# Exact exchange under compression: Be, B⁺ and C²⁺

Raising the nuclear charge of a four-electron ion compresses its density. The questions below ask how a range-separated or locally mixed functional responds, and which response keeps its correlation energy finite. At each **Predict**, settle on a sign and a size before reading on.

## Model and conventions

We use Hartree atomic units, with energies in $E_h$ and lengths in bohr. Two doubly occupied orbitals are built from $\chi_\zeta=\sqrt{\zeta^3/\pi}\,e^{-\zeta r}$:

$$\phi_1=\chi_\alpha,\qquad \phi_2=\frac{\chi_\beta-S\chi_\alpha}{\sqrt{1-S^2}},\qquad n=2(\phi_1^2+\phi_2^2),$$

where $S$ is the overlap of $\chi_\alpha$ and $\chi_\beta$. For Be we assume $\alpha$ = 3.7 and $\beta$ = 0.6. For nuclear charge $Z$ we assume that both exponents are multiplied by $\gamma=Z/4$, so that Be, B⁺ and C²⁺ have $\gamma=1$, $5/4$ and $3/2$. The ions are then uniformly scaled copies,

$$n_\gamma(\mathbf r)=\gamma^3n(\gamma\mathbf r),$$

and every number below belongs to this model.

A quantity $X$ has **degree** $p$ if $X_\gamma(\mathbf r)=\gamma^pX(\gamma\mathbf r)$. The Fermi wave number $k_F=(3\pi^2n)^{1/3}$ has degree one. So does the local spin-density (LSD) exchange energy per electron, which for a closed shell is $\varepsilon_x^{\rm LSD}=-3k_F/4\pi$.

With $t=|\mathbf r-\mathbf r'|$, split $1/t$ into a short-range (SR) part $\operatorname{erfc}(\omega t)/t$ and a long-range part $\operatorname{erf}(\omega t)/t$. Exact exchange means the Fock energy (F) of the orbitals. Its short-range part is

$$E_x^{\rm SR,F}=-\iint\rho(\mathbf r,\mathbf r')^2\,\frac{\operatorname{erfc}[\omega(\mathbf r)t]}{t}\,d^3r\,d^3r',\qquad \rho=\sum_{i=1}^2\phi_i(\mathbf r)\phi_i(\mathbf r'),\tag{1}$$

and $\omega=0$ gives the whole Fock energy $E_x^{\rm F}$. For constant $\omega$, Fourier transformation gives

$$E_x^{\rm SR,F}=-\frac2\pi\int_0^\infty G(k)\left(1-e^{-k^2/4\omega^2}\right)dk,\tag{2}$$

where $G$ is the sum over $i$ and $j$ of the squared transforms of $\phi_i\phi_j$. Using the exchange hole of the uniform gas at each point gives instead

$$E_x^{\rm SR,LSD}=\int n\,\varepsilon_x^{\rm LSD}f(k_F/\omega)\,d^3r,\qquad f(y)=\frac83\int_0^1\left(1-\frac{3q}2+\frac{q^3}2\right)\left(1-e^{-y^2q^2}\right)dq.\tag{3}$$

Write a functional as $E_{xc}=E_x^{\rm F}+\Delta+E_c^{\rm sl}$. Here $\Delta$ is the departure of its exchange part from Fock exchange, and the semilocal correlation energy $E_c^{\rm sl}$ is taken to stay bounded as $\gamma\to\infty$. We impose two conditions in that limit:

- **Full exact exchange:** $\Delta/E_x^{\rm F}\to0$.
- **Finite correlation:** $E_c=\Delta+E_c^{\rm sl}$, and hence $\Delta$, stays bounded.

The second is the high-density behaviour given by Görling–Levy perturbation theory for a nondegenerate Kohn–Sham ground state.

## The scaling law

> **Predict.** If the density shrinks by $\gamma$ and the range $1/\omega$ stays fixed, does the interaction look longer or shorter to the electrons?

Let $\omega$ have degree $p$, and substitute $\mathbf x=\gamma\mathbf r$, $\mathbf x'=\gamma\mathbf r'$ in (1). The factor $\gamma^6$ from $\rho^2$ cancels against the volume elements, $1/t$ supplies $\gamma$, and the argument of erfc becomes $\gamma^{p-1}\omega(\mathbf x)|\mathbf x-\mathbf x'|$. In (3), the energy supplies $\gamma$ and $k_F/\omega$ acquires $\gamma^{1-p}$. Both therefore obey

$$E_x^{\rm SR}[n_\gamma;\omega_\gamma]=\gamma\,E_x^{\rm SR}[n;\gamma^{p-1}\omega].\tag{4}$$

For a fixed constant $\omega$ the right side is $\gamma E_x^{\rm SR}[n;\omega/\gamma]$: the interaction looks longer. Setting $\omega=0$ shows that $E_x^{\rm F}$ is proportional to $\gamma$.

To estimate sizes we need one inequality. If $H$ is increasing and strictly concave with $H(0)=0$, its graph lies above its chord from the origin, so for $x>0$ and $\gamma>1$

$$H(x)/\gamma<H(x/\gamma)<H(x).\tag{5}$$

## Change 1: raise Z at fixed ω

> **Predict.** Keep an assumed $\omega_0$ = 0.4. Does the long-range share $\lambda=1-E_x^{\rm SR,F}/E_x^{\rm F}$ rise or fall from Be to C²⁺? Can it change by more than a factor $3/2$?

**Reasoning.** By (4), the share in a scaled ion equals the share in Be at $\omega_0/\gamma$. The share is an average of $\operatorname{erf}(\omega t)$ with the nonnegative weight $\rho^2/t$, so it is increasing and concave in $\omega$ and vanishes at $\omega=0$. By (5) it falls, but stays above $\lambda_{\rm Be}/\gamma$.

**Calculation.** Equation (2), evaluated with each ion's own orbitals, gives:

| Ion | $E_x^{\rm F}$ | $E_x^{\rm SR,F}$ | Lower bound $\lambda_{\rm Be}/\gamma$ | $\lambda$ |
|---|---|---|---|---|
| Be | −2.732 | −2.022 | – | 0.260 |
| B⁺ | −3.415 | −2.664 | 0.208 | 0.220 |
| C²⁺ | −4.098 | −3.317 | 0.173 | 0.191 |

As $\gamma\to\infty$ the share tends to zero. At fixed $\omega$, a hybrid of LSD exchange at short range and Fock exchange at long range thus loses its share of exact exchange under compression.

The scale factor $\gamma$ runs from Be to well beyond C²⁺ in the figure, which shows the long-range share $\lambda$ on logarithmic axes with $\omega_0$ held at 0.4. The share falls steadily from its Be value of 0.260 but stays above $\lambda_{\rm Be}/\gamma$, as (5) requires. At large $\gamma$ it runs nearly parallel to this bound, so it decays roughly as $1/\gamma$.

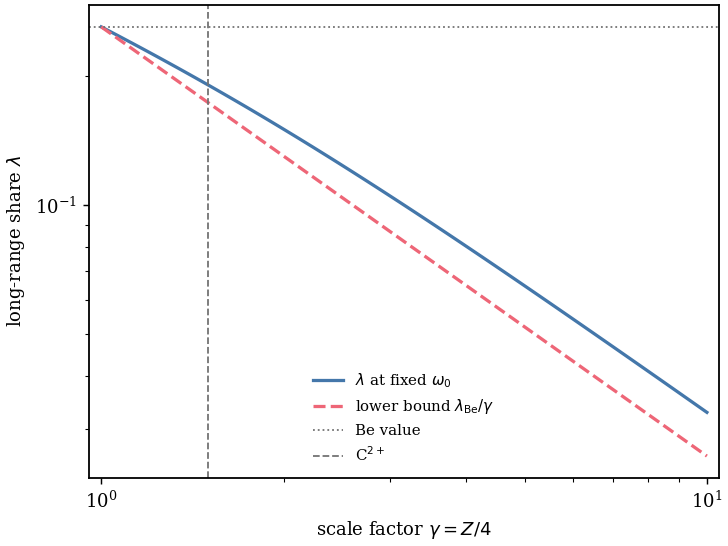

## Change 2: let ω follow the density

> **Predict.** Replace $\omega_0$ by $\omega(\mathbf r)=\eta|\nabla n|/n$. By what factor does the short-range exchange energy change from Be to C²⁺?

**Reasoning.** The gradient has degree four and the density degree three, so $\omega$ has degree one. Then $\gamma^{p-1}=1$ in (4), and the factor is $3/2$, as for the whole exchange energy. The short-range energy is strictly monotonic in an overall factor multiplying $\omega$, so no other degree gives this result. **Pure exchange scaling requires $\omega$ of degree one.**

**Calculation.** With an assumed $\eta$ = 0.2, equation (3) gives −1.054, −1.318 and −1.581 $E_h$ for Be, B⁺ and C²⁺. The ratio of the last to the first is 1.500. With the fixed $\omega_0$ the same ratio is larger, 1.643.

Degree one keeps the long-range share constant. It also multiplies any difference between (3) and (1) by $\gamma$, so a nonzero difference grows without bound.

## Change 3: make ω grow faster

Take LSD exchange at short range and Fock exchange at long range, with a parameter that is constant in space but depends on the ion: $\omega_\gamma=\gamma^p\omega_0$.

> **Predict.** Which $p$ gives full exact exchange? Is that enough for finite correlation?

**Reasoning.** Let $D(\omega)=E_x^{\rm SR,LSD}-E_x^{\rm SR,F}$ for Be. By (4),

$$\Delta_\gamma=\gamma\,D(\gamma^{p-1}\omega_0).\tag{6}$$

For $p<1$, $\Delta_\gamma/\gamma$ tends to $D(0)$ = 0.355 $E_h$. For $p=1$ it stays at $D(\omega_0)$ = 0.278 $E_h$. Both cases violate both conditions. For $p>1$ the argument of $D$ grows, both short-range energies vanish, and exchange becomes fully exact.

Finite correlation depends on how fast $D$ vanishes. Expand the exponentials in (2) and (3), the latter giving $f=y^2/9-y^4/60+\dots$. Parseval's theorem and $\sum_{ij}(\phi_i\phi_j)^2=n^2/4$ show that both energies begin with $-\pi\int n^2d^3r/4\omega^2$. This term cancels in $D$, leaving

$$D\simeq\frac{C}{\omega^4},\qquad C=\frac1{80\pi}\int nk_F^5\,d^3r-\frac1{16\pi}\int_0^\infty k^4G\,dk.$$

The last integral converges because $G$ falls as $k^{-8}$ for exponential orbitals. The model has $C$ = −4.96, which is negative. For $p>1$ and large $\gamma$,

$$\Delta_\gamma\simeq C\,\omega_0^{-4}\,\gamma^{5-4p}.\tag{7}$$

**Full exact exchange requires $p>1$, and for this hybrid finite correlation requires $p\ge5/4$.** At $p=2$ and large $\gamma$, doubling $\gamma$ should divide $\Delta$ by 8.

**Calculation.** For C²⁺, equations (2) and (3) give:

| $p$ | 0 | 1 | 5/4 | 2 |
|---|---|---|---|---|
| $\Delta$ in $E_h$ | 0.452 | 0.417 | 0.406 | 0.366 |

The entries fall as $p$ rises, and the one for $p=1$ is $3/2$ times the Be value. All four are positive and exceed the Be value, so C²⁺ has not reached the regime of (7). For $p=2$ at $\gamma$ = 250 and twice that value, $\Delta$ is −1.22 × 10⁻⁵ and −1.54 × 10⁻⁶ $E_h$. The sign is now that of $C$, and the ratio is 0.126, against the predicted $1/8$.

## Change 4: mix locally instead of separating ranges

A local hybrid, one form of hyper-GGA (a generalised gradient approximation extended by the Fock energy density), uses a fraction $a(\mathbf r)$ of Fock exchange at each point. We fix the Fock energy density as $e_x^{\rm F}=-\int\rho^2/t\,d^3r'$ and take LSD exchange for the remainder:

$$\Delta=\int(1-a)\,\delta\,d^3r,\qquad \delta=n\varepsilon_x^{\rm LSD}-e_x^{\rm F}.\tag{8}$$

> **Predict.** How fast must $a$ approach 1 under compression?

**Reasoning.** The difference $\delta$ has degree four. If $1-a$ has degree $-m$, then $\Delta_\gamma=\gamma^{1-m}\Delta_1$. Unless $\Delta_1$ vanishes, full exact exchange requires $m>0$, and **finite correlation requires $m\ge1$, that is, $1-a=O(1/\gamma)$.**

Now take for $a$ the function $a_1$ of Perdew, Staroverov, Tao and Scuseria (PSTS):

$$a_1=\frac1{1+A\ln(1+Bu)},\qquad u=\frac{\varepsilon_c^{\rm GL2}}{\varepsilon_x^{\rm LSD}},$$

with positive constants $A$ and $B$. The numerator of $u$ is the high-density, or second-order Görling–Levy, limit of a correlation energy per electron, and has degree zero. We assume the model form

$$\varepsilon_c^{\rm GL2}=-c\left(1-\frac{\tau_W}{\tau}\right)\ln\left(1+\frac1{s^2}\right),\qquad s=\frac{|\nabla n|}{2k_Fn},\qquad \tau_W=\frac{|\nabla n|^2}{8n},$$

where $\tau$ is half the sum of $|\nabla\phi|^2$ over occupied spin orbitals. Both $s$ and $\tau_W/\tau$ have degree zero. The Cauchy–Schwarz inequality gives $\tau_W\le\tau$, so $u\ge0$. The assumed constants are $c$ = 0.03 $E_h$, $A$ = 3 and $B$ = 100.

> **Predict.** Let $b=1-a_1$, with average $\bar b=\frac14\int nb\,d^3r$. How does $\bar b$ change from Be to C²⁺, and what does $\Delta$ do as $\gamma\to\infty$?

**Reasoning.** The ratio $u$ has degree $-1$. With $u$ and $\delta$ evaluated for Be,

$$\Delta_\gamma=\gamma\int b(u/\gamma)\,\delta\,d^3r.\tag{9}$$

The function $b(u)$ is increasing and concave, and starts from zero with slope $AB$. By (5), $\bar b$ falls while $\gamma\bar b$ rises. Since $\gamma\,b(u/\gamma)$ rises to $ABu$, the PSTS form obeys $1-a_1=O(1/\gamma)$, and dominated convergence gives

$$\gamma\bar b\to\frac{AB}{4}\int nu\,d^3r,\qquad \Delta_\gamma\to AB\int u\,\delta\,d^3r.\tag{10}$$

**Calculation.**

| System | $\bar b$ | $\gamma\bar b$ | $\Delta$ in $E_h$ |
|---|---|---|---|
| Be | 0.272 | 0.272 | 0.100 |
| B⁺ | 0.252 | 0.315 | 0.111 |
| C²⁺ | 0.237 | 0.355 | 0.121 |
| $\gamma$ = 10000 | 3.61 × 10⁻⁴ | 3.61 | 0.407 |
| Limit (10) | 0 | 3.62 | 0.408 |

From Be to C²⁺, $\Delta$ grows by a factor 1.20, less than the $3/2$ that a constant mixing fraction would give.

## Change 5: raise B

> **Predict.** Multiply $B$ by $3/2$ in C²⁺. Can you read the new $\bar b$ and $\Delta$ from the table?

**Reasoning.** In $b(u/\gamma)$, the quantities $B$ and $\gamma$ enter through $B/\gamma$. Raising $B$ by $3/2$ therefore undoes the effect of compression on the mixing. The average $\bar b$ should rise to its Be value, and by (9) $\Delta$ should become $3/2$ times the Be value, or 0.150 $E_h$.

**Calculation.** With the C²⁺ orbitals and the larger $B$, $\bar b$ rises from 0.237 to 0.272, and (8) rises from 0.121 to 0.150 $E_h$. The limits (10) are multiplied by $3/2$ and remain finite.

## Change 6: strip the ion, or flatten the density

> **Predict.** What is $a_1$ after three electrons are removed? What is it for a uniform gas?

One electron in a real orbital has $n=\phi^2$, so $\tau_W=\frac12|\nabla\phi|^2=\tau$. Then $\varepsilon_c^{\rm GL2}=0$, while the spin-polarised LSD exchange energy is nonzero. Hence $u=0$ and **$a_1=1$**. The departure $\Delta$ drops to zero, and the Fock term cancels the Hartree self-repulsion.

In a uniform gas, $\tau_W=0$ and $\tau>0$. As $s\to0$ the logarithm in $\varepsilon_c^{\rm GL2}$ diverges, so $u\to\infty$ and **$a_1\to0$**. Exchange is then LSD exchange, which is that of the uniform gas by construction.

## Change 7: let the gap grow more slowly

Model correlation by coupling the configuration $1s^22s^2$ to a $1s^22p^2$ state lying $\Omega$ higher, through a Coulomb matrix element $V$. The lower eigenvalue of this two-level problem is

$$E_c=\frac\Omega2-\sqrt{\frac{\Omega^2}4+V^2}.$$

For Be we assume $\Omega_0$ = 0.3 $E_h$ and $V_0$ = 0.1 $E_h$. Uniform scaling multiplies Kohn–Sham gaps by $\gamma^2$ and Coulomb matrix elements by $\gamma$.

> **Predict.** The $2s$ and $2p$ levels of the bare potential $-Z/r$ are degenerate, so their splitting has no term in $Z^2$. Represent this by $\Omega=\gamma\Omega_0$ in place of $\gamma^2\Omega_0$. Does $E_c$ stay finite?

**Reasoning.** With the quadratic gap, $V/\Omega\to0$ and $E_c\to-V_0^2/\Omega_0$. With the linear gap the whole matrix is proportional to $\gamma$. The magnitude of $E_c$ then grows by half from Be to C²⁺, and has no bound.

**Calculation.** Be has $E_c$ = −0.0303 $E_h$. The quadratic gap gives −0.0318 $E_h$ for C²⁺, on the way to the limit −0.0333 $E_h$. The linear gap gives −0.0454 $E_h$.

The conditions on $\omega$ and $1-a$ thus refer to uniform scaling of a density with a nonzero gap. The hybrid of Change 3 with $p\ge5/4$ and the local hybrid of Change 4 with $a=a_1$ have bounded $E_c$ on our scaled ions, by (7) and (10), so neither can follow the linear growth produced by a gap proportional to $Z$.